# Germane on Ge(100): counting the free sites behind an uptake curve

**What I have.** A clean Ge(100) surface is exposed to germane at constant pressure, and the coverage is read at three times. I want two things from the readings: the number $n$ of free sites that one dissociation needs, and the sticking probability $S_0$ on the clean surface. The readings are made for this exercise and rounded as data are.

| Reading | Time $t_i$ (s) | Coverage $\theta_i$ |
|---|---|---|
| 1 | 60 | 0.19 |
| 2 | 400 | 0.48 |
| 3 | 4000 | 0.75 |

Further data of the exercise:

- The germane pressure is 0.001 Pa, with a relative standard error of 0.05. The gas temperature is 300 K and the molecular mass is 76.66 amu.
- Each coverage carries an independent standard error $\sigma$ = 0.01.
- All coverages share one calibration factor $1+\varepsilon$, where $\varepsilon$ has mean zero and standard error 0.01.
- Times, gas temperature and molecular mass are taken as free of error.

Coverage means the filled fraction of the surface sites, whose density is $N$. All errors below are standard deviations, carried to first order.

## The uptake law

My premises are a constant flux $F$, no desorption, and a sticking probability $S_0(1-\theta)^n$ with $n>1$. The power law follows if sites are filled independently of each other: $n$ chosen sites are then all free with probability $(1-\theta)^n$. Each dissociated molecule fills $q$ sites. I keep $q$ separate from $n$, because one counts sites filled and the other sites required.

With $u=1-\theta$ and $k=qS_0F/N$, the balance of sites is

$$\frac{du}{dt}=-k\,u^n,\qquad u(0)=1.$$

Separating the variables and writing $p=n-1$ gives

$$\frac{u^{-p}-1}{p}=kt,\qquad\text{so}\qquad 1-\theta=\left[1+(n-1)kt\right]^{-1/(n-1)}.$$

The curve contains two parameters, $p$ and $k$. The factors $q$, $S_0$, $F$ and $N$ enter through $k$ alone, so coverages against time cannot separate them.

## Two readings fix the exponent

I solve with readings 1 and 3 and hold reading 2 back as a test. Let $a_i=-\ln u_i$. Dividing the law at $t_3$ by the law at $t_1$ removes $k$:

$$R(p)\equiv\frac{e^{pa_3}-1}{e^{pa_1}-1}=\frac{t_3}{t_1}.$$

Before solving I want to know whether there can be several roots. Define

$$g_i=\frac{a_i}{1-e^{-pa_i}},\qquad \frac{d\ln R}{dp}=g_3-g_1.$$

The derivative of $g$ with respect to $a$ is

$$\frac{dg}{da}=\frac{1-(1+pa)e^{-pa}}{(1-e^{-pa})^2}>0,$$

because $e^{pa}>1+pa$ for $pa>0$. Since $a_3>a_1$, $R$ rises with $p$. It starts from $a_3/a_1$ as $p\to0$ and grows without bound. There is therefore one positive root if $t_3/t_1>a_3/a_1$, and none otherwise. Here the two sides are 66.7 and 6.58, so the root exists.

Solving numerically, I get

- $p$ = 2.93, hence $n$ = 3.93;
- $k=(u_1^{-p}-1)/(pt_1)$ = 0.00486 s⁻¹.

I leave $n$ as a continuous number until its error is known.

## How the coverage errors reach $n$

I take the logarithm of $(e^{pa_i}-1)/p=kt_i$ and vary everything except time. With $da_i=d\theta_i/u_i$ this gives one relation for each reading:

$$\left(g_i-\frac1p\right)dp+c_i\,d\theta_i=d\ln k,\qquad c_i=\frac{p}{u_i(1-u_i^p)}.$$

Subtracting the relation for reading 3 from that for reading 1 yields

$$dn=dp=\frac{c_1\,d\theta_1-c_3\,d\theta_3}{g_3-g_1}.$$

The coefficients are 8.24 for $d\theta_1$ and −12.5 for $d\theta_3$. A late coverage read too high therefore makes $n$ too small, while an early coverage read too high makes it too large.

The independent errors add in quadrature:

$$\sigma_{n,\mathrm{ind}}=\sigma\,\frac{\sqrt{c_1^2+c_3^2}}{g_3-g_1}.$$

This is 0.150. The calibration error moves both readings together, $d\theta_i=\varepsilon\theta_i$, so its two contributions must be added with their signs before squaring:

$$dn=\varepsilon\,\frac{c_1\theta_1-c_3\theta_3}{g_3-g_1}.$$

Its standard deviation is 0.0781. Together the two sources give $n$ = 3.93 ± 0.17. The pressure error is absent here: a constant pressure multiplies $k$ and cancels from $R$.

I also check the conclusion without linearising. I displace $\theta_1$, $\theta_3$ and the calibration factor by one standard error each, all in the direction that lowers $n$, and solve again. Then I reverse all three. The two solutions are $n$ = 3.65 and $n$ = 4.22. The one integer between them is 4. Since $n$ counts sites, I adopt

$$n=4.$$

This choice rests on the stated errors. The fitted value lies 5.5 standard errors above 3 and 6.4 below 5.

## The reading I held back

Before imposing the integer, I use the continuous solution to predict reading 2. It gives $\theta_2^{\mathrm{pred}}$ = 0.477, against the recorded 0.48.

The difference needs its own error. Eliminating $dp$ and $d\ln k$ from the three relations gives

$$d\theta_2^{\mathrm{pred}}=\frac{(g_3-g_2)c_1\,d\theta_1+(g_2-g_1)c_3\,d\theta_3}{(g_3-g_1)c_2},$$

with $g_2$ and $c_2$ evaluated at the predicted coverage. Adding the independent error of the recorded value, I find a standard error of 0.0141 for the difference. The difference itself has magnitude 0.00251, which is smaller. The calibration error is independent of the reading errors and cannot lower this variance, so including it leaves the agreement intact. Reading 2 is compatible with the law.

## The rate constant with the integer imposed

Now each reading gives its own rate constant,

$$k_i=\frac{u_i^{-(n-1)}-1}{(n-1)t_i}.$$

I tabulate it for the adopted integer and its two neighbours:

| Trial $n$ | $k_1$ (s⁻¹) | $k_2$ (s⁻¹) | $k_3$ (s⁻¹) |
|---|---|---|---|
| 3 | 0.00437 | 0.00337 | 0.00187 |
| 4 | 0.00490 | 0.00509 | 0.00525 |
| 5 | 0.00551 | 0.00792 | 0.0159 |

The drift along a row has a direct meaning. The ratio $k_3/k_1$ equals $R(p)t_1/t_3$, which rises with $p$ and is 1 at the fitted root. Too small an $n$ makes the late rate constant lower than the early one, and too large an $n$ makes it higher.

The uptake curve for $n=4$ passes close to all three readings, while the curve for $n=3$ runs above the two later ones and the curve for $n=5$ below them. Plotted is the coverage against time on a logarithmic scale, with $k$ held at the tabulated $k_1$ of each trial $n$, so that all three curves meet at reading 1.

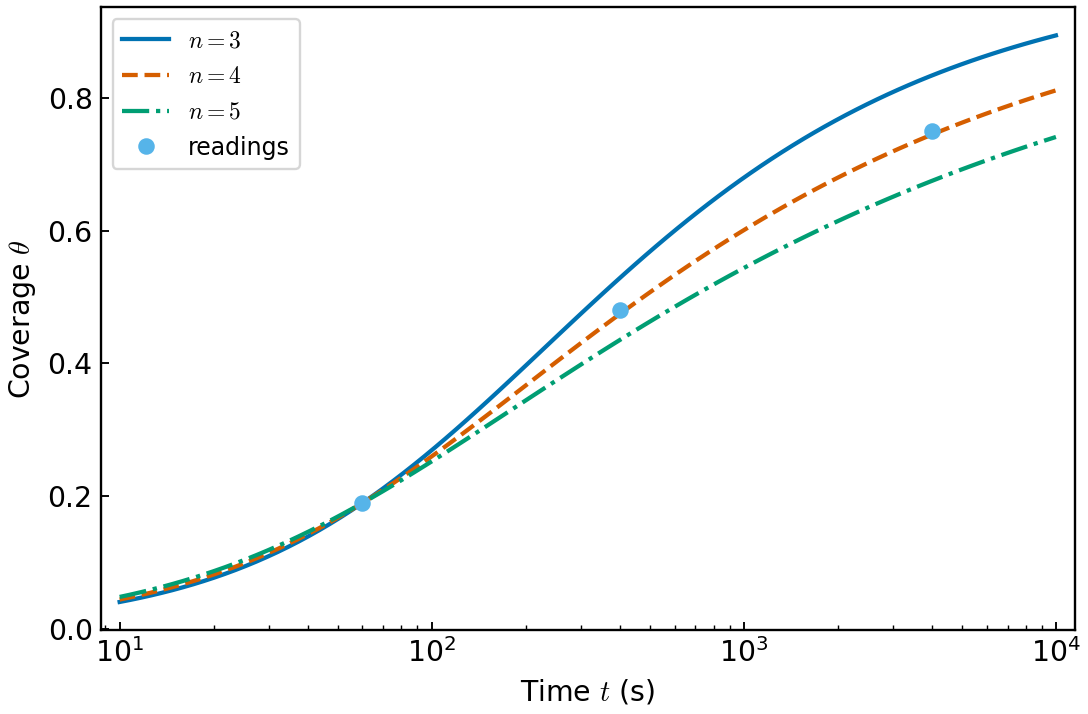

For $n=4$ the errors follow from the relation above with $dp=0$:

$$d\ln k_i=d_i\,d\theta_i,\qquad d_i=\frac{3}{u_i(1-u_i^3)}.$$

I average $\ln k_i$ with weights $w_i$ that sum to one. The variance from independent errors is $\sigma^2\sum_i w_i^2d_i^2$. Minimising it under the constraint makes $w_id_i^2$ the same for all readings, so

$$w_i=\frac{d_i^{-2}}{\sum_j d_j^{-2}},\qquad \sigma_{\ln k,\mathrm{ind}}=\frac{\sigma}{\sqrt{\sum_j d_j^{-2}}}.$$

I compute the weights once from the readings and hold them fixed. The average gives $k$ = 0.00505 s⁻¹, with a relative error of 0.0472 from the independent errors. In the two-parameter solution the corresponding error was 0.0893. Fixing the integer and admitting the third reading have reduced it.

The shared calibration error contributes

$$\sigma_{\ln k,\mathrm{cal}}=\sigma_\varepsilon\,\frac{\sum_i\theta_i/d_i}{\sum_j d_j^{-2}},$$

where $\sigma_\varepsilon$ is the standard error of $\varepsilon$. This amounts to 0.0350. Repeating the readings with the same calibration would not average $\varepsilon$ away, because it is the same number in each of them.

## From the rate constant to sticking

For an ideal gas with a Maxwell velocity distribution, the flux onto the surface is

$$F=\frac{P}{\sqrt{2\pi m k_{\mathrm B}T_{\mathrm g}}}.$$

It is 1.74 × 10¹⁵ cm⁻² s⁻¹. What the readings determine without a value for $q$ or $N$ is

$$\frac{k}{F}=\frac{qS_0}{N},$$

an area of 2.90 × 10⁻¹⁸ cm².

To extract $S_0$ I need two more numbers. I take an assumed site density $N$ = 6 × 10¹⁴ cm⁻² and an assumed $q$ = 4, so that each molecule fills as many sites as it required. Then

$$S_0=\frac{kN}{qF}.$$

Since $F\propto P$, the relative pressure error passes unchanged into $S_0$. The three independent sources combine as

$$\frac{\sigma_{S_0}}{S_0}=\sqrt{\sigma_{\ln k,\mathrm{ind}}^2+\sigma_{\ln k,\mathrm{cal}}^2+\left(\frac{\sigma_P}{P}\right)^2}.$$

The result is $S_0$ = 4.36 × 10⁻⁴ with a standard error of 3.4 × 10⁻⁵, or 7.7 percent. This is a value for the model surface with the assumed $N$ and $q$. Another choice rescales it in proportion to $N/q$ and leaves $n$ untouched.

As a closing check, I run the law forward with $n=4$ and this $S_0$. The coverages come out as 0.194, 0.479 and 0.747, each within $\sigma$ of its reading.

## Where I would put the next reading

With $n$ settled, I ask which exposure gives the smallest error in $k$ for a given coverage error. Writing $x=kt$ and inserting the law into the error factor gives

$$\left|\frac{d\ln k}{d\theta}\right|=\frac{(1+px)^{1+1/p}}{x}.$$

Its logarithmic derivative is

$$\frac{p+1}{1+px}-\frac1x=\frac{x-1}{x(1+px)}.$$

The factor falls until $x=1$ and rises afterwards. The best single time is therefore $t=1/k$, whatever the value of $n>1$. For the present surface that is 198 s, at a coverage of 0.370. One reading there would give $k$ with a relative error of $4^{4/3}\sigma$ = 0.0635 from its independent error.